CONTRAST TRANSFER FOR A PERIODIC MULTILAYER: COMMENTS IN THE MARGIN

The line under comment: a composition that varies sinusoidally with depth, with period P, is sputter profiled with Gaussian roughness σ, leading length Lg and trailing length Ld. The measured profile keeps the fraction

T(P) = exp(−2π²σ²/P²) / √{[1 + (2πLg/P)²][1 + (2πLd/P)²]}

of the true amplitude.

BESIDE THE SYMBOLS

1. "composition". Take a GaAs/AlAs superlattice and let x(z) be the Al fraction of the group-III atoms at depth z, with z growing into the sample. Its sinusoidal part is written x(z) = x₀ + a cos(kz), with k = 2π/P. The signal is converted to an apparent Al fraction y(z) by a linear rule that returns x₀ for a uniform sample of composition x₀.

2. "leading" and "trailing". Let u be the apparent depth minus the true depth. A thin marker then gives signal at u < 0, before the eroded surface reaches it, and at u > 0, afterwards. Without roughness its profile is

D(u) = exp(u/Lg)/(Lg + Ld) for u < 0,
D(u) = exp(−u/Ld)/(Lg + Ld) for u > 0.

The two parts have areas Lg/(Lg + Ld) and Ld/(Lg + Ld), so the total area is 1. Both lengths are 1/e lengths.

3. "roughness". The local depth error has the density g(u) = exp(−u²/2σ²)/(σ√(2π)), so σ is a standard deviation. It is independent of the errors described by D.

4. "amplitude". For a sinusoid this is half the distance from minimum to maximum. The mean x₀ passes unchanged, so the ratio (max − min)/(max + min) falls by the same factor T.

FIRST DERIVATION: INTEGRATE THE RESPONSE

5. From marker to superlattice. Each thin slice acts as a marker, and the signals of the slices add:

y(z) = ∫ R(u) x(z − u) du, with R = g * D,

where the star means convolution and the integral runs from −∞ to ∞. Write cos(kz) as the real part of exp(ikz). The shift by u takes out a factor exp(−iku), hence

y(z) = x₀ + a Re[H exp(ikz)], H = ∫ R(u) exp(−iku) du.

R is real, so taking the real part after the integration is permitted.

6. Why H splits into factors. An error drawn from R is the sum of one drawn from g and one drawn from D. The exponential of a sum is a product, and the double integral converges absolutely. Therefore H = G·E, where G and E are the same integral with g and with D in place of R.

7. The two exponential sides. Integrate each side separately:

∫ from −∞ to 0 of exp(u/Lg − iku) du = Lg/(1 − ikLg),
∫ from 0 to ∞ of exp(−u/Ld − iku) du = Ld/(1 + ikLd).

Over a common denominator the numerators add to

Lg(1 + ikLd) + Ld(1 − ikLg) = Lg + Ld,

because the imaginary terms cancel. This sum cancels the normalisation of D and leaves

E = 1/[(1 − ikLg)(1 + ikLd)].

The product form thus comes from a sum of two one-sided integrals.

8. The Gaussian. Complete the square in the exponent:

−u²/2σ² − iku = −(u + ikσ²)²/2σ² − k²σ²/2.

The integrand has no singularity in the complex plane and vanishes at the far ends of the strip between the real axis and its shifted copy. The shift ikσ² therefore leaves the integral unchanged, and G = exp(−k²σ²/2).

9. From H to the amplitude. Write H = |H| exp(iφ). Then y = x₀ + a|H| cos(kz + φ), and the amplitude fraction is |H|. With |1 ∓ ikL|² = 1 + k²L²,

|H| = exp(−k²σ²/2)/√[(1 + k²Lg²)(1 + k²Ld²)].

Putting k = 2π/P gives T(P).

SECOND DERIVATION: BALANCES AND MEAN SQUARES

This route uses no Fourier integral. It treats trailing, leading and roughness as three successive stages. In each stage x and y now denote the input and output deviations from the mean.

10. Trailing stage. Let a uniformly mixed zone of thickness Ld travel with the eroded surface, and count z at its lower boundary. While the zone advances by dz, it takes in x dz and gives up y dz. Its content changes by Ld dy, so

y + Ld y′ = x.

11. Leading stage. Let the signal be an average over material ahead, weighted by exp(−v/Lg)/Lg at distance v:

y(z) = ∫ from 0 to ∞ of x(z + v) exp(−v/Lg) dv/Lg.

With w = z + v this becomes exp(z/Lg) ∫ from z to ∞ of x(w) exp(−w/Lg) dw/Lg. Its derivative is y′ = (y − x)/Lg, hence

y − Lg y′ = x.

12. These are the same lengths. A thin marker sent through the trailing stage gives exp(−v/Ld)/Ld for v > 0. Sent on through the leading stage, it gives at u > 0

∫ from u to ∞ of [exp(−v/Ld)/Ld][exp((u − v)/Lg)/Lg] dv = exp(−u/Ld)/(Lg + Ld).

For u < 0 the lower limit is 0 and the result is exp(u/Lg)/(Lg + Ld). This is D of comment 2.

13. The output is a sinusoid of the same period. Both equations read y + εL y′ = x, with ε = +1 for trailing and ε = −1 for leading. The input obeys x″ + k²x = 0. Put q = y″ + k²y; then q + εL q′ = 0, so q = C exp(−εz/L). For a bounded y the equation makes y′ and y″ bounded too, whereas this exponential grows without limit in one direction. Hence C = 0 and y″ = −k²y.

14. The amplitude without solving for y. Square the equation and average over one period, written ⟨ ⟩:

⟨x²⟩ = ⟨y²⟩ + 2εL⟨y y′⟩ + L²⟨y′²⟩.

The middle term is the average of the derivative of εL y², which is zero for a periodic y. Integration by parts gives ⟨y′²⟩ = −⟨y y″⟩ = k²⟨y²⟩. Thus

⟨y²⟩/⟨x²⟩ = 1/(1 + k²L²).

The mean square of a sinusoid is half its squared amplitude, so the stage multiplies the amplitude by 1/√(1 + k²L²). The sign ε has dropped out: looking ahead and lagging behind by equal lengths cost the same contrast.

15. Roughness stage. Build the local depth error from N independent steps, each +η or −η with probability 1/2, where η = σ/√N. The variance is Nη² = σ². One step replaces cos(kz) by

½cos(k(z − η)) + ½cos(k(z + η)) = cos(kη) cos(kz).

After N steps the amplitude factor is [cos(kσ/√N)]ᴺ. Its logarithm is N[−k²σ²/(2N) + O(1/N²)], which tends to −k²σ²/2. By the central limit theorem the error tends to the Gaussian of comment 3, so the factor for that Gaussian is exp(−k²σ²/2).

16. Joining the stages. Each stage turns a sinusoid into a sinusoid of the same period, so the three amplitude factors multiply. Their product is again T(P).

WHAT EACH ROUTE ASSUMES

17. Both routes. The calibration is linear, the depth scale is correct through both materials, and σ, Lg and Ld are the same at every depth and in both layer types. The periodic structure extends far enough on either side to be treated as infinite.

18. The first route. It takes the marker response R as given, with the shape g * D. It needs no mechanism for that shape, and it delivers the phase φ as well as the amplitude.

19. The second route. It assumes a uniformly mixed zone with conserved content, an exponentially weighted view ahead, and a roughness made of many small independent steps. It also demands a bounded profile. Its mean squares give the amplitude and leave the phase undetermined.

BESIDE THE NUMBERS

20. A model superlattice. Let P = 5 nm, and take the assumed values σ = 0.8 nm, Lg = 0.5 nm and Ld = 1.5 nm. The factors are 0.603 for roughness, 0.847 for the leading side and 0.469 for the trailing side. Their product is T = 0.239. In this model the trailing side costs the most contrast.

21. Layers are not sinusoids. Let the layers be equally thick with abrupt interfaces, and put z = 0 at the middle of an AlAs layer. Then x is 1 in AlAs and 0 in GaAs, and the cosine of period P/n has the coefficient 2 sin(nπ/2)/(nπ). The even terms vanish. Linearity lets T act on each term with its own period. The fundamental falls from an amplitude of 2/π to 0.152, and the third harmonic from 2/(3π) to 1.83 × 10⁻⁴. The measured third harmonic is thus less than one hundredth of the measured fundamental, and the model profile has nearly lost the mark of its abrupt interfaces.

22. Where the maxima go. From comment 7, φ = arctan(kLg) − arctan(kLd). The maxima of the sinusoid appear deeper by

δ = −φ/k = [arctan(kLd) − arctan(kLg)]/k.

For the model δ = 0.415 nm. The mean displacement of a marker is ∫ u D(u) du = Ld − Lg = 1 nm, which δ approaches as P → ∞. At the period used here, subtracting the mean displacement would overcorrect the positions. Moving the origin of u changes δ and leaves T unchanged.

23. One Gaussian is no substitute. The variance of R is σ² + Lg² + Ld², since the variances of independent errors add. A single Gaussian of that variance would give

T₁ = exp[−k²(σ² + Lg² + Ld²)/2].

The expansions of ln T and ln T₁ agree through order k². For every q > 0, however, 1 + q < exp(q), so 1/√(1 + k²L²) > exp(−k²L²/2). Hence T₁ < T at every finite period when Lg and Ld are positive. In the model T₁ = 0.0838, against T = 0.239. Dividing a measured amplitude by T₁ would therefore overstate the true one by the factor T/T₁ = 2.86.

The period P is varied in the figure, which shows T and T₁ with σ = 0.8 nm, Lg = 0.5 nm and Ld = 1.5 nm held fixed; the vertical line marks the model superlattice. The single Gaussian clearly underestimates the surviving amplitude at intermediate periods, while at long periods the two curves merge and approach 1.

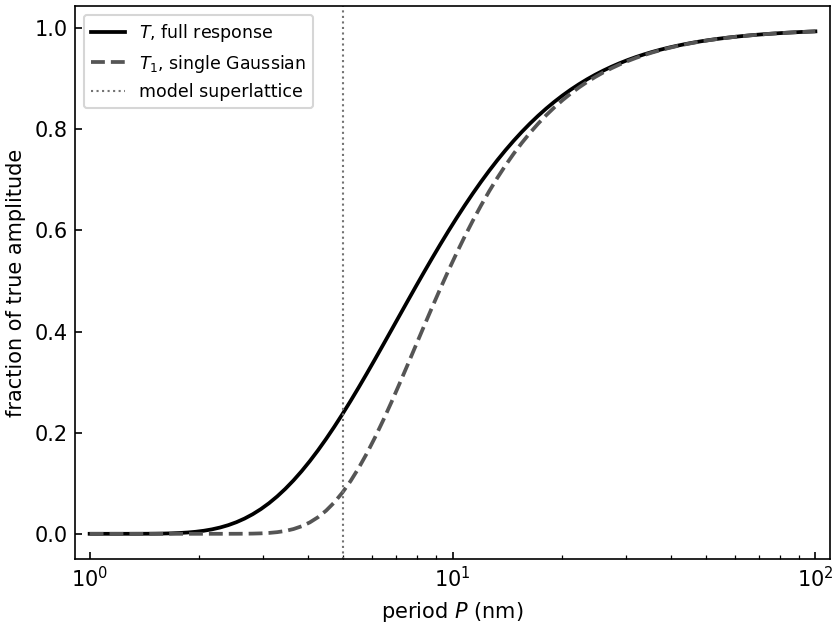

